# Vacancy supersaturation at a blocked end with distributed sinks

Vacancies that drift toward a blocked end of a metal line pile up there until the sinks inside the crystal absorb them as fast as they arrive. For vacancies of diffusivity $D$, lifetime $\tau$ and drift speed $v$, the steady excess at the end is

$$
\frac{c_{\rm end}-c_0}{c_0}=\frac{2v}{\sqrt{v^2+4D/\tau}-v}.
$$

This page derives the formula, gives its limits, and evaluates it for a model single-crystal stripe with few dislocations.

## Premises and conventions

- The line occupies $x\le 0$, and its blocked end is at $x=0$. The vacancy concentration $c(x,t)$, a number per volume, varies along $x$ alone.
- Vacancies drift in the $+x$ direction, toward the end, with $v>0$. Their flux, counted positive along $+x$, is
$$J=vc-D\frac{\partial c}{\partial x}.$$
- Sinks are spread uniformly through the crystal. Each vacancy is captured with probability $1/\tau$ per unit time, and the same sites emit vacancies at a constant rate $G$ per volume.
- Without drift, the uniform equilibrium concentration is $c_0$. Emission then balances capture, so $G=c_0/\tau$.
- $D$, $v$, $\tau$ and $c_0$ are positive constants. In particular, the model leaves out any change of $c_0$ with stress.
- No vacancies cross the end, so $J(0)=0$. Far from the end, $c\to c_0$ as $x\to-\infty$.

## Steady balance

Conservation of vacancies, with emission and capture included, reads

$$
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}+G-\frac{c}{\tau}
=D\frac{\partial^2 c}{\partial x^2}-v\frac{\partial c}{\partial x}-\frac{c-c_0}{\tau}.
$$

In the steady state the left side vanishes. With the excess $u=c-c_0$,

$$
D u''-v u'-\frac{u}{\tau}=0 .
$$

This equation is linear with constant coefficients. Inserting $u\propto e^{\lambda x}$ gives

$$
D\lambda^2-v\lambda-\frac1\tau=0,
\qquad
\lambda_\pm=\frac{v\pm S}{2D},
\qquad
S=\sqrt{v^2+\frac{4D}{\tau}} .
$$

Since $S>v$, one root is positive and the other negative. The term with $\lambda_-$ grows without bound as $x\to-\infty$, so the far condition removes it. What remains is

$$
u(x)=A\,e^{\lambda x},\qquad \lambda=\lambda_+=\frac{v+S}{2D}.
$$

The excess therefore decays over the distance $1/\lambda$ from the end.

## The blocked end fixes the amplitude

At $x=0$ the concentration is $c_0+A$ and its slope is $\lambda A$. Zero flux requires

$$
v(c_0+A)-D\lambda A=0
\quad\Longrightarrow\quad
A=\frac{v\,c_0}{D\lambda-v}.
$$

The drift acts on the whole concentration, $c_0+A$, and not on the excess alone. Because $D\lambda-v=(S-v)/2$,

$$
\boxed{\;\frac{c_{\rm end}-c_0}{c_0}=\frac{A}{c_0}=\frac{2v}{S-v}
=\frac{2v}{\sqrt{v^2+4D/\tau}-v}\;}
$$

The denominator is positive, so the end is supersaturated.

**Check by counting.** The sinks absorb, per unit cross-section and time, the net number

$$
\int_{-\infty}^{0}\frac{u}{\tau}\,dx=\frac{A}{\lambda\tau}=v\,c_0 .
$$

The last step uses $\lambda(D\lambda-v)=1/\tau$, which is the quadratic equation for $\lambda$. Far from the end the flux is also $vc_0$, so every vacancy that arrives is accounted for. The vacancy profile is steady, while net absorption at the sinks continues.

## One parameter controls the excess

Define the sink length $L$ and the drift parameter $p$:

$$
L=\sqrt{D\tau},\qquad p=v\sqrt{\frac{\tau}{D}}=\frac{vL}{D}.
$$

Multiply the numerator and denominator of the boxed result by $S+v$ and use $S^2-v^2=4D/\tau$:

$$
\frac{A}{c_0}=\frac{v\tau(v+S)}{2D}=\frac{p}{2}\left(p+\sqrt{p^2+4}\right).
$$

The two limits follow directly:

- **Weak drift, $p\to0$:** the square root tends to 2, so $A/c_0\to p=v\sqrt{\tau/D}$. The next term in the expansion is $p^2/2$.
- **Strong drift, $p\to\infty$:** the square root approaches $p$, so $A/c_0$ approaches $p^2=v^2\tau/D$ in ratio.

A logarithmic form shows the trend for all $p$. Adding 1 to the boxed result gives $c_{\rm end}/c_0=(S+v)/(S-v)$. Now set $p=2\sinh\theta$, so that $\sqrt{p^2+4}=2\cosh\theta$. Then $v$ and $S$ are proportional to $\sinh\theta$ and $\cosh\theta$ with the same factor, and

$$
\frac{c_{\rm end}}{c_0}=\frac{\cosh\theta+\sinh\theta}{\cosh\theta-\sinh\theta}=e^{2\theta},
\qquad
\ln\frac{c_{\rm end}}{c_0}=2\,\operatorname{arsinh}\frac p2 .
$$

Since arsinh is an increasing function, a longer lifetime gives a larger supersaturation at fixed $v$ and $D$. The same substitution gives $A/c_0=p\,e^{\theta}$, so the weak-drift form $p$ lies below the full result for every $p>0$.

The relative excess $A/c_0$ at the blocked end is plotted against the drift parameter $p$ on logarithmic axes, together with its weak-drift and strong-drift forms. The full result runs above both, approaching $p$ toward the left and $p^2$ toward the right. The two limiting forms cross at $p=1$, where each gives 1 and the full excess is 1.62.

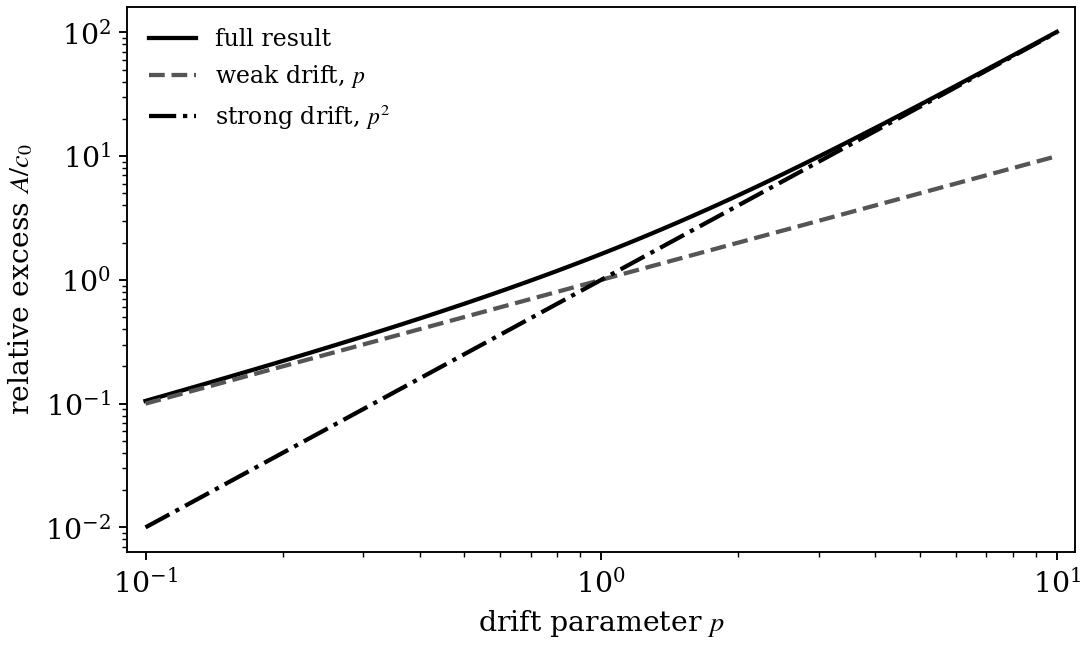

**Drift away from the end.** Replacing $v$ by $-v$ leaves $\lambda_+$ positive and the derivation unchanged. The concentration ratio becomes $(S-v)/(S+v)$, the reciprocal of the previous one. A blocked end that vacancies leave is thus depleted by the same factor by which the other kind of end is enriched.

## Connecting the drift speed to the force

Let a constant effective force $f$ act on each vacancy toward the end. To relate $v$ to $f$, consider dilute vacancies in equilibrium under such a force with no net flux. Their Boltzmann distribution is $c\propto e^{fx/k_{\rm B}T}$, and zero flux gives

$$
v c=D\frac{dc}{dx}=\frac{Df}{k_{\rm B}T}\,c
\quad\Longrightarrow\quad
v=\frac{Df}{k_{\rm B}T},\qquad p=\frac{fL}{k_{\rm B}T}.
$$

The model uses this same mobility for the force produced by the current. That force is written $f=Z e\mathcal E$, where $\mathcal E$ is the magnitude of the electric field, $e$ the elementary charge, and $Z$ the magnitude of an effective charge number.

The parameter $p$ is therefore the work done by the force over one sink length, in units of $k_{\rm B}T$.

## Illustration: a single-crystal stripe with few dislocations

Consider a model single-crystal metal stripe at 500 K in a field of 500 V/m. The following parameters are assumed:

- effective charge number $Z=$ 5;
- vacancy diffusivity $D=$ 10⁻¹¹ m²/s;
- vacancy lifetime $\tau=$ 10 s with few dislocations;
- for comparison, $\tau=$ 0.1 s with many dislocations.

Dislocations are taken as the sinks, and they are assumed to capture vacancies independently. Their capture rates then add, and $1/\tau$ is proportional to the dislocation density. The two lifetimes thus represent densities that differ by a factor of 100.

The drift speed is the same in both cases:

$$
v=\frac{D Z e\mathcal E}{k_{\rm B}T},
$$

which equals 580 nm/s. The formulas above then give:

| Quantity | Few dislocations | Many dislocations |
|---|---:|---:|
| Sink length $L$ (µm) | 10 | 1 |
| Drift parameter $p$, also the weak-drift excess | 0.580 | 0.0580 |
| Full excess $(c_{\rm end}-c_0)/c_0$ | 0.772 | 0.0597 |
| Decay length $1/\lambda$ (µm) | 7.51 | 0.971 |

With few dislocations, the concentration at the blocked end is 1.77 times $c_0$. The weak-drift form gives 75.1 % of the full excess in this case, and 97.1 % with many dislocations.

Reducing the dislocation density by the stated factor raises the excess by a factor of 12.9. This is more than the factor of 10 that the weak-drift form predicts, because the ratio of the full excess to $p$ is $e^\theta$, which itself grows with $p$. In this model, the stripe with fewer sinks has the larger vacancy supersaturation.